## The core-level formula for the valence band offset in a four-level model

### Conventions and statement

Electron energies increase upward, $e>0$ is the elementary charge, and an electrostatic potential $\phi$ adds $-e\phi$ to the energy of an electron. The binding energy of a photoemission line is

$$E=\mu+\mathcal E_{N-1}-\mathcal E_N , \tag{1}$$

where $\mathcal E_N$ and $\mathcal E_{N-1}$ are the total energies before and after one electron is removed, and $\mu$ is the reference energy of the measurement, the Fermi level of the spectrometer. For independent electrons, emptying a level of energy $\lambda$ gives $E=\mu-\lambda$, which is positive for a level below $\mu$.

In a stack of a semiconductor (s) and an oxide (ox), the valence band offset is the depth of the oxide valence edge below that of the semiconductor:

$$\Delta E_v=(E_{v,\mathrm{ox}}-E_{v,\mathrm s})_{\mathrm{stack}} . \tag{2}$$

The core-level formula states that $\Delta E_v=K$, with

$$K=(E_{\mathrm{core}}-E_v)_{\mathrm s}-(E_{\mathrm{core}}-E_v)_{\mathrm{ox}}-(E_{\mathrm{core,s}}-E_{\mathrm{core,ox}})_{\mathrm{stack}} . \tag{3}$$

The first two brackets refer to separate samples of the two materials and the third to the stack. No valence line of the stack enters $K$.

### The model

Each material needs one level for its valence edge and one core level, so four levels are the fewest on which Eq. (3) can be written. We take two sites. The semiconductor site carries a core level $c_{\mathrm s}$, standing for Si $2p_{3/2}$, and a valence level $v_{\mathrm s}$. The oxide site, standing for SrTiO$_3$, carries a core level $c_{\mathrm{ox}}$ for Ti $2p_{3/2}$ and a valence level $v_{\mathrm{ox}}$. The premises are:

1. The electrons are independent, spin is omitted, and all four levels are filled.
2. No electron hops between the sites.
3. The four parameters are the same in the separate samples and in the stack. Forming the stack changes the electrostatic potential of a site, and both levels of that site feel the same potential.

The interface is a fixed dipole layer between the sites. Let $z$ point into the oxide. A sheet of charge density $-\sigma$ lies at $z=0$ and a sheet $+\sigma$ at $z=d$, in a medium of relative permittivity $\kappa$. By Gauss's law the field is $-\sigma/(\kappa\epsilon_0)$ between the sheets and zero outside. The potential step is therefore

$$V=\phi_{\mathrm{ox}}-\phi_{\mathrm s}=\frac{\sigma d}{\kappa\epsilon_0}. \tag{4}$$

With $\phi_{\mathrm s}=0$, the one-electron Hamiltonian of the stack is

$$H=\mathrm{diag}\,(c_{\mathrm s},\; v_{\mathrm s},\; c_{\mathrm{ox}}-eV,\; v_{\mathrm{ox}}-eV). \tag{5}$$

Its two valence eigenvalues give the offset directly:

$$\Delta E_v=\Delta_0+eV,\qquad \Delta_0=v_{\mathrm s}-v_{\mathrm{ox}} . \tag{6}$$

A dipole with its positive sheet on the oxide side lowers the oxide levels and increases the offset.

### Solution by core levels

The three measurements have independent references: $\mu_1$ for the semiconductor sample, $\mu_2$ for the oxide sample and $\mu_3$ for the stack. Each separate sample is at zero potential. The six binding energies in Eq. (3) are

$$\begin{aligned}
\text{semiconductor:}\quad & E_1=\mu_1-c_{\mathrm s}, & E_2&=\mu_1-v_{\mathrm s},\\
\text{oxide:}\quad & E_3=\mu_2-c_{\mathrm{ox}}, & E_4&=\mu_2-v_{\mathrm{ox}},\\
\text{stack:}\quad & E_5=\mu_3-c_{\mathrm s}, & E_6&=\mu_3-c_{\mathrm{ox}}+eV .
\end{aligned} \tag{7}$$

Each reference cancels within its own bracket, and the core energies cancel between brackets:

$$\begin{aligned}
K&=(E_1-E_2)-(E_3-E_4)-(E_5-E_6)\\
&=(v_{\mathrm s}-c_{\mathrm s})-(v_{\mathrm{ox}}-c_{\mathrm{ox}})-(c_{\mathrm{ox}}-c_{\mathrm s}-eV)\\
&=\Delta_0+eV .
\end{aligned} \tag{8}$$

This equals the offset of Eq. (6) for all values of the parameters. Raising the potential of a whole sample by $\phi_0$ adds $e\phi_0$ to all its lines, as a shift of its reference would, and leaves $K$ unchanged.

The model also fixes the signs in Eq. (3) uniquely. Require $\sum_i a_iE_i=v_{\mathrm s}-v_{\mathrm{ox}}+eV$, with constant weights $a_i$, as an identity in the eight parameters of Eq. (7). The coefficients of $v_{\mathrm s}$ and $v_{\mathrm{ox}}$ give $a_2=-1$ and $a_4=1$. Those of $\mu_1$ and $\mu_2$ then give $a_1=1$ and $a_3=-1$, and those of $c_{\mathrm s}$ and $c_{\mathrm{ox}}$ give $a_5=-1$ and $a_6=1$. The remaining conditions, $a_5+a_6=0$ from $\mu_3$ and $a_6=1$ from $eV$, are satisfied. These are the weights of Eq. (8).

### Numbers

We assume the levels $c_{\mathrm s}$ = −104 eV, $v_{\mathrm s}$ = −5 eV, $c_{\mathrm{ox}}$ = −463 eV and $v_{\mathrm{ox}}$ = −7 eV, so that $\Delta_0$ = 2.00 eV. For the dipole we assume $\sigma/e$ = 5 × 10¹³ cm$^{-2}$, $d$ = 0.2 nm and $\kappa$ = 5, which give $V$ = 0.362 V. The offsets below rest on these assumptions and are those of the model, not of a real Si/SrTiO$_3$ interface.

In case A the assumed references are $\mu_1$ = −4.5 eV and $\mu_2$ = −4 eV. We place $\mu_3$ at the middle of the silicon gap. With the compiled value $E_g$ = 1.12 eV at 300 K (Wing 2021), $\mu_3=v_{\mathrm s}+E_g/2$ = -4.44 eV. Case B shifts the three references by the assumed amounts 0.3 eV, −0.5 eV and 0.8 eV, respectively. Case C keeps the references of A and reverses the dipole.

| Energy in eV | A | B | C |
|---|---|---|---|
| $E_1$: Si $2p$, semiconductor | 99.50 | 99.80 | 99.50 |
| $E_2$: valence edge, semiconductor | 0.50 | 0.80 | 0.50 |
| $E_3$: Ti $2p$, oxide | 459.00 | 458.50 | 459.00 |
| $E_4$: valence edge, oxide | 3.00 | 2.50 | 3.00 |
| $E_5$: Si $2p$, stack | 99.56 | 100.36 | 99.56 |
| $E_6$: Ti $2p$, stack | 458.92 | 459.72 | 458.20 |
| $K$ from Eq. (3) | 2.36 | 2.36 | 1.64 |
| $\Delta E_v$ from the eigenvalues of $H$ | 2.36 | 2.36 | 1.64 |

All six lines move between A and B, while $K$ stays fixed. Between A and C the Ti $2p$ binding energy in the stack and the offset both fall by twice the dipole energy $eV$, that is, by 0.72 eV.

The valence lines of the separate samples give $E_4-E_2=\Delta_0+\mu_2-\mu_1$. This difference is 2.50 eV in A and 1.70 eV in B. It depends on the references and does not contain the dipole, so it does not determine the offset.

### Comparison with the general statement

The premise of independent electrons can be dropped. Replace site $j$ (s or ox) by a region with any number of orbitals and an interacting Hamiltonian $\hat H_j$. Suppose that $\hat H_j$ conserves the electron number $\hat N_j$, that $\hat H_j$ and the initial state are the same in the separate sample and in the stack, and that the coupling of the regions consists of a fixed potential $\phi_j$, uniform over each. Then

$$\hat H=\sum_j\left(\hat H_j-e\phi_j\hat N_j\right). \tag{9}$$

Because $[\hat H_j,\hat N_j]=0$, the potential leaves the eigenstates unchanged and shifts a state with $N_j$ electrons by $-e\phi_jN_j$. Let $I_{a,j}$ be the energy needed at zero potential to remove one electron and leave region $j$ in the final state $a$. The valence edge is the lowest of these energies. Equation (1) becomes

$$E_{a,j}=\mu+I_{a,j}+e\phi_j . \tag{10}$$

This is Eq. (7) with $-c_j$ replaced by $I_{\mathrm{core},j}$ and $-v_j$ by $I_{v,j}$, so the cancellation in Eq. (8) again gives $K=\Delta E_v$. The relaxation of the other electrons around the core hole is contained in $I_{\mathrm{core},j}$ and cancels with it. Either spin-orbit component of a $2p$ line may be used, provided that it is the same in the separate sample and in the stack.

### The role of the other two premises

Suppose, against premise 3, that the core levels in the stack are raised by $\delta_{\mathrm s}$ and $\delta_{\mathrm{ox}}$ relative to their own valence levels. Then $E_5$ falls by $\delta_{\mathrm s}$ and $E_6$ by $\delta_{\mathrm{ox}}$, and

$$K-\Delta E_v=\delta_{\mathrm s}-\delta_{\mathrm{ox}} . \tag{11}$$

Equal shifts cancel, and unequal shifts enter with their full difference. In case A, assumed shifts $\delta_{\mathrm s}$ = 0.1 eV and $\delta_{\mathrm{ox}}$ = −0.2 eV give $K$ = 2.66 eV for an unchanged offset of 2.36 eV.

Suppose instead, against premise 2, that a real hopping element $t$ couples the two valence orbitals. The core eigenvalues are unaffected, so $K$ remains $\Delta_0+eV$. The valence block has the eigenvalues

$$\lambda_\pm=\frac{v_{\mathrm s}+v_{\mathrm{ox}}-eV}{2}\pm\frac12\sqrt{K^2+4t^2}. \tag{12}$$

For an assumed $t$ = 0.5 eV in case A, their separation is 2.56 eV, while $K$ = 2.36 eV. The core-level formula thus gives the offset between the uncoupled valence edges at the potentials they have in the stack. The hybridised levels lie farther apart than this for every $t\neq0$.

The separation of the valence levels is plotted against the potential step $V$ for $\Delta_0$ = 2.00 eV. Without hopping it is the straight line $K=\Delta_0+eV$ for any choice of references, and with $t$ = 0.5 eV it lies above this line, by less as $K$ grows. The difference $E_4-E_2$ from the separate samples does not follow the dipole and moves from 2.50 eV to 1.70 eV when the references change from A to B.

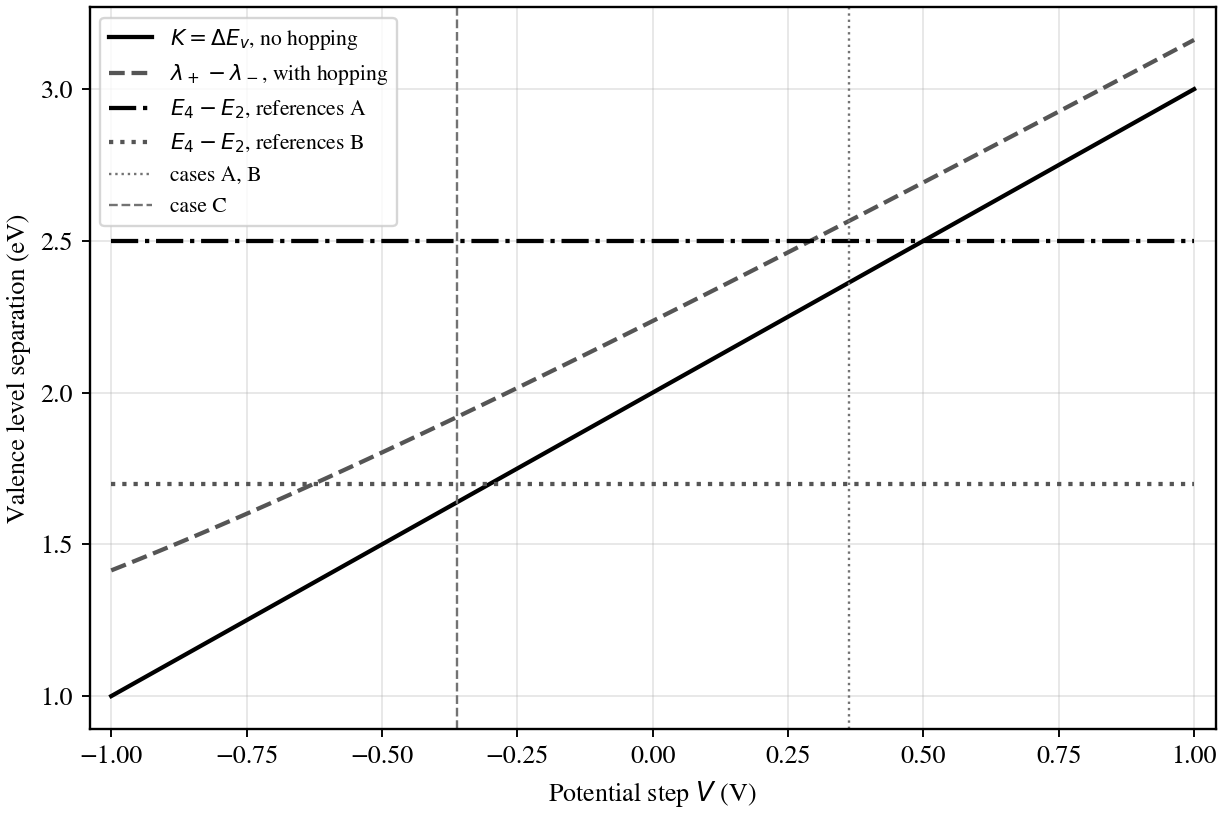

